## Question

A delaying switched-capacitor integrator in a 28 nm process uses a single-stage amplifier of static gain $A=$ 50. Its capacitor ratio is $r=C_1/C_2=$ 0.2 and its clock period is $T=$ 10 ns. Predict how the pole, the gain error and the leakage time constant respond to each of these changes, made separately:

- (a) $A$ is raised to 100.
- (b) $C_1$ is doubled.
- (c) $C_1$ and $C_2$ are both doubled.
- (d) $T$ is halved.

Premises: the amplifier is linear, draws no input current, has no offset and settles fully in each phase. The switches are ideal, stray capacitances are zero, and each change leaves the other parameters as they were.

## Solution

**Result used.** The inverting input $x$ is at $v_x=-v_o/A$, and $C_2$ joins $x$ to the output. In phase 1, $C_1$ is charged to $v_i$ with its right plate grounded, while $x$ is isolated and $v_o$ holds. In phase 2, the left plate is grounded and the right plate joins $x$. With samples taken at the end of phase 1, charge conservation at $x$ gives

$$-C_1v_i[n-1]-C_2\left(1+\tfrac1A\right)v_o[n-1]=-\tfrac{C_1}{A}v_o[n]-C_2\left(1+\tfrac1A\right)v_o[n].$$

Dividing by $-C_2$ and taking the $z$-transform with zero initial output,

$$H(z)=\frac{r z^{-1}}{1+\frac{1+r}{A}-\left(1+\frac1A\right)z^{-1}}=\frac{k z^{-1}}{1-pz^{-1}},$$

$$p=\frac{A+1}{A+1+r},\qquad k=\frac{rA}{A+1+r}.$$

The ideal values are $p=1$ and $k=r$. The pole shift and the relative shortfall of the step per sample are therefore

$$\delta=1-p=\frac{r}{A+1+r},\qquad \varepsilon=1-\frac kr=\frac{1+r}{A+1+r}.$$

With zero input the output decays as $p^n$. Setting $p^{\tau/T}=\mathrm e^{-1}$ gives

$$\tau=\frac{T}{\ln\left[1+r/(A+1)\right]}.$$

The dc gain is $H(1)=A$.

**Prediction by reasoning.** To leading order in $1/A$, $\delta\approx r/A$, $\varepsilon\approx(1+r)/A$ and $\tau\approx TA/r$. The expected factors are:

| Change | $\delta$ | $\varepsilon$ | $\tau$ |
|---|---|---|---|
| (a) $A$ doubled | 1/2 | 1/2 | 2 |
| (b) $C_1$ doubled | 2 | $(1+2r)/(1+r)=$ 1.17 | 1/2 |
| (c) both capacitors doubled | 1 | 1 | 1 |
| (d) $T$ halved | 1 | 1 | 1/2 |

In (c) the ratio $r$ is unchanged. In (d) the charge balance does not contain $T$, so the same fractional loss per cycle occurs twice as often.

**Calculation from the full expressions.**

| Case | $\delta$ (%) | $\varepsilon$ (%) | $\tau$ (ns) | $H(1)$ |
|---|---|---|---|---|
| Original | 0.391 | 2.34 | 2555.0 | 50 |
| (a) | 0.198 | 1.19 | 5055.0 | 100 |
| (b) | 0.778 | 2.72 | 1280.0 | 50 |
| (c) | 0.391 | 2.34 | 2555.0 | 50 |
| (d) | 0.391 | 2.34 | 1277.5 | 50 |

**Check of the predictions.** In (a), $\delta$ and $\varepsilon$ both change by the factor 0.506. This exceeds 1/2 because doubling $A$ does not double the term $1+r$ in the denominator.

In (b), $\delta$ changes by the factor 1.99 and $\varepsilon$ by 1.16. The pole shift responds more strongly because its numerator is $r$, whereas the numerator of $\varepsilon$ is $1+r$.

The doubling of $C_1$ in (b) is shown by plotting $\delta$ and $\varepsilon$ against $r$ at fixed $A=$ 50, with vertical lines at $r=$ 0.2 and $r=$ 0.400. The pole shift starts from zero and nearly doubles between the lines, whereas the gain error already has the value 1.96% at $r=0$ and grows by a much smaller factor.

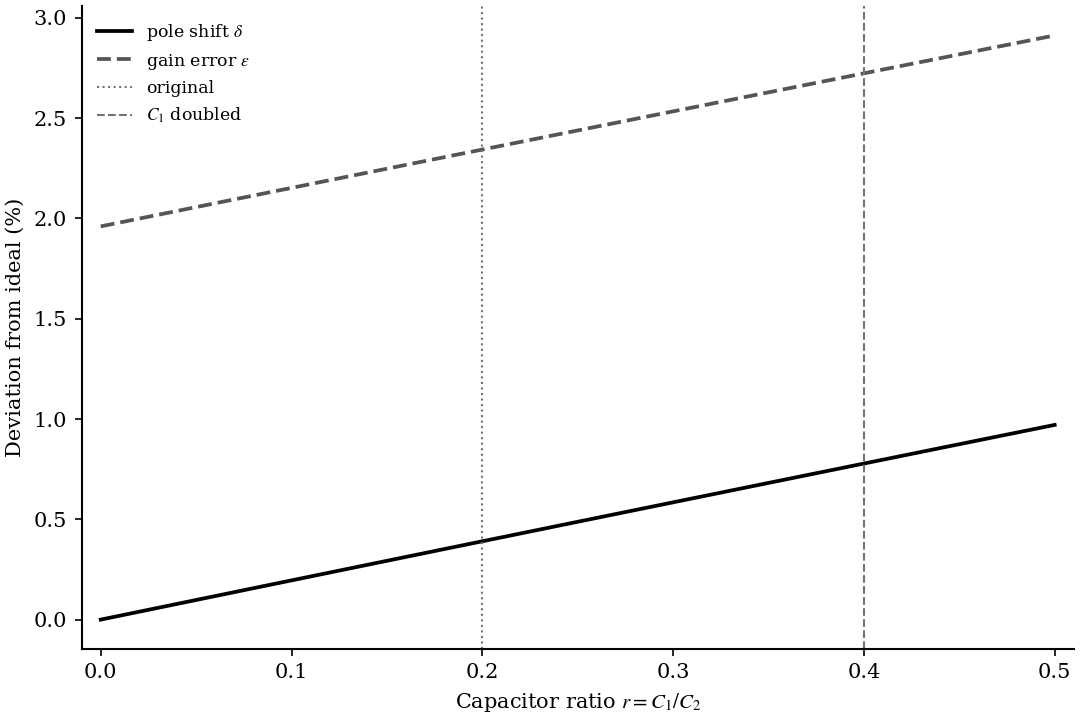

**Answer.** Change (a) moves the pole towards $z=1$ and reduces the gain error. Change (b) moves the pole away from $z=1$ and increases the gain error. Change (c) has no effect on the three quantities, and (d) shortens the leakage time constant without moving the pole in the $z$-plane.